# Cloning an Ehrenfest trajectory in a phenylene-ethynylene dimer: what moves the parent, and what separates the clones?

I model exciton transfer in a phenylene-ethynylene dimer with two localized excitons and one coordinate $x$, the antisymmetric triple-bond stretch, with mass $M$ and momentum $P$. With Pauli matrices acting on the excitons, the electronic Hamiltonian is

$$H=\tfrac12Kx^2+\kappa x\,\sigma_z+g\,\sigma_x .$$

My parameters are assumed model values: $M$ = 6 amu, $K$ = 60 eV/Å², $\kappa$ = 3 eV/Å and $g$ = 30 meV. I clone a configuration at $x_0$ = 0.01 Å, where $\kappa x_0=g$. The upper adiabatic state then has population $p$ = 0.5 and phase $\varphi=0$ relative to the lower one.

How do the force on the parent and the initial separation of the clones respond if, one at a time, I (a) raise $p$ to 0.9, (b) change $\varphi$ to $\pi$, (c) double $g$, (d) double $x_0$, or (e) double $M$ at fixed $K$?

## Answer

Population and phase change the parent's force, mass changes the rate of separation, and $g$ and $x_0$ change both.

### The guiding force

Write a configuration as $c|\chi\rangle|\psi\rangle$, where $\chi$ is a normalized Gaussian of fixed width centred at $(x,P)$, and $|\psi\rangle=\sum_I a_I|I\rangle$ is normalized. The states $|I\rangle$ are real, nondegenerate eigenstates of $H$ at the centre, with energies $V_I$. Primes denote $d/dx$, and $d_{IJ}=\langle I|J'\rangle$.

The Ehrenfest equations are $i\hbar\dot\psi=H\psi$, $\dot x=P/M$ and $\dot P=F=-\langle\psi|H'|\psi\rangle$. Differentiating $H|J\rangle=V_J|J\rangle$ gives $\langle I|H'|J\rangle=(V_J-V_I)d_{IJ}$ for $I\ne J$, so

$$F=-\sum_I|a_I|^2V_I'-\sum_{I\ne J}a_I^*a_J(V_J-V_I)\,d_{IJ}.$$

Since $H$ commutes with itself, $d\langle H\rangle/dt=\dot x\langle H'\rangle=-\dot xF$. This cancels the rate of change of kinetic energy, so $P^2/2M+\langle H\rangle$ is conserved.

For the dimer, define $W=\sqrt{\kappa^2x^2+g^2}$, $\cos\theta=\kappa x/W$ and $\sin\theta=g/W$. Then $V_\pm=\tfrac12Kx^2\pm W$. Choosing

$$|+\rangle=\begin{pmatrix}\cos\frac\theta2\\ \sin\frac\theta2\end{pmatrix},\qquad |-\rangle=\begin{pmatrix}-\sin\frac\theta2\\ \cos\frac\theta2\end{pmatrix}$$

fixes the meaning of $\varphi$ and gives $d_{-+}=-\kappa g/2W^2$. With $a_+=\sqrt p\,e^{i\varphi}$ and $a_-=\sqrt{1-p}$,

$$F=-Kx-(2p-1)\kappa\cos\theta+2\sqrt{p(1-p)}\,\kappa\sin\theta\cos\varphi .$$

These are the spring, population and coherence terms.

### What cloning does

For $0<|a_I|<1$, split the configuration as

$$c|\chi\rangle|\psi\rangle=c|a_I|\,|\chi\rangle\frac{a_I}{|a_I|}|I\rangle+c\sqrt{1-|a_I|^2}\,|\chi\rangle\sum_{J\ne I}\frac{a_J|J\rangle}{\sqrt{1-|a_I|^2}} .$$

The inserted factors cancel, so the wavefunction is unchanged. Each part is now given its own Ehrenfest trajectory, starting from the same $(x_0,P)$.

With two states, both clones start as eigenstates. Their coherence terms vanish, leaving $F_\pm=-Kx_0\mp\kappa\cos\theta$ and the force difference

$$D=F_--F_+=2\kappa\cos\theta .$$

Each clone feels $-Kx-\kappa\langle\sigma_z\rangle$. Their initial velocities are equal, and $d\langle\sigma_z\rangle/dt=0$ in an eigenstate, so the force difference starts with zero slope. At time $t$ after cloning, for any initial $P$,

$$\Delta P=P_--P_+=Dt+O(t^3),\qquad s=x_--x_+=\frac{Dt^2}{2M}+O(t^4).$$

Take the position variance of each Gaussian to be that of the oscillator ground state, $w^2=\hbar/(2\sqrt{KM})$. The Gaussian overlap integral gives

$$|\langle\chi_-|\chi_+\rangle|=\exp\left(-\frac{s^2}{8w^2}-\frac{w^2\Delta P^2}{2\hbar^2}\right)=1-\frac{t^2}{\tau^2}+O(t^4),\qquad \tau=\frac{\sqrt2\,\hbar}{w|D|}.$$

The initial loss of overlap therefore comes from the momentum difference.

### Predictions

At your starting point, $\cos\theta=\sin\theta=1/\sqrt2$.

**(a) Larger population.** More weight on the upper surface pushes toward negative $x$, and the coherence term weakens: $2p-1$ goes from 0 to 4/5, and $2\sqrt{p(1-p)}$ from 1 to 3/5. So $F$ falls by $6\kappa/(5\sqrt2)$ = 2.55 eV/Å. The clones get new weights but follow the same trajectories.

**(b) Opposite phase.** The coherence term changes sign, so $F$ falls by $\sqrt2\,\kappa$ = 4.24 eV/Å. In the upper clone, $\varphi$ is an overall phase and has no effect on its motion.

**(c) Doubled coupling.** Stronger mixing raises $\sin\theta$ to $2/\sqrt5$, so $F$ rises by $\kappa(2/\sqrt5-1/\sqrt2)$ = 0.562 eV/Å. The two slopes become more alike, with $\cos\theta=1/\sqrt5$. Thus $D$ is multiplied by $\sqrt{2/5}$ = 0.632, and the clones part more slowly.

**(d) Doubled displacement.** The eigenstates localize further, with $\cos\theta=2/\sqrt5$, so $D$ is multiplied by $\sqrt{8/5}$ = 1.26. The spring pulls harder and the coherence term shrinks, so $F$ falls by $Kx_0+\kappa(1/\sqrt2-1/\sqrt5)$ = 1.38 eV/Å.

**(e) Doubled mass.** Neither $F$ nor $D$ contains $M$, so the relative acceleration halves. The narrower packet has a wider momentum distribution, which multiplies $\tau$ by $2^{1/4}$ = 1.19.

### Calculation

Evaluating the full formulas at the instant of cloning gives:

| Case | $F$ (eV/Å) | $D$ (eV/Å) | $\ddot s=D/M$ (Å/fs²) | $\tau$ (fs) |
|---|---|---|---|---|
| Starting point | 1.52 | 4.24 | 0.00682 | 5.32 |
| (a) $p$ = 0.9 | -1.02 | 4.24 | 0.00682 | 5.32 |
| (b) $\varphi=\pi$ | -2.72 | 4.24 | 0.00682 | 5.32 |
| (c) $2g$ | 2.08 | 2.68 | 0.00431 | 8.40 |
| (d) $2x_0$ | 0.14 | 5.37 | 0.00863 | 4.20 |
| (e) $2M$ | 1.52 | 4.24 | 0.00341 | 6.32 |

These values belong to the assumed two-state, one-mode model, and $\tau$ measures the curvature of the overlap at $t=0$. Case (b) reverses the parent's force without altering the separation, while case (c) strengthens that force and slows the separation. The parent's force therefore does not determine how fast its clones part.

The force difference $D$ falls steadily as the coupling $g$ grows, while the parent's force $F$ rises for $\varphi=0$ and falls for $\varphi=\pi$. The three curves of $F$, for the starting state ($p$ = 0.5, $\varphi=0$), for $p$ = 0.9 and for the opposite phase, all share the single curve of $D$. I hold $x_0$ = 0.01 Å, $K$ = 60 eV/Å² and $\kappa$ = 3 eV/Å fixed.

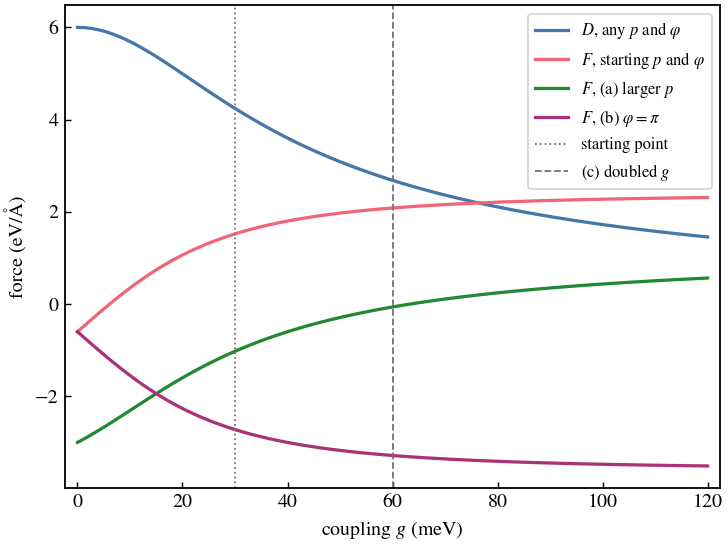

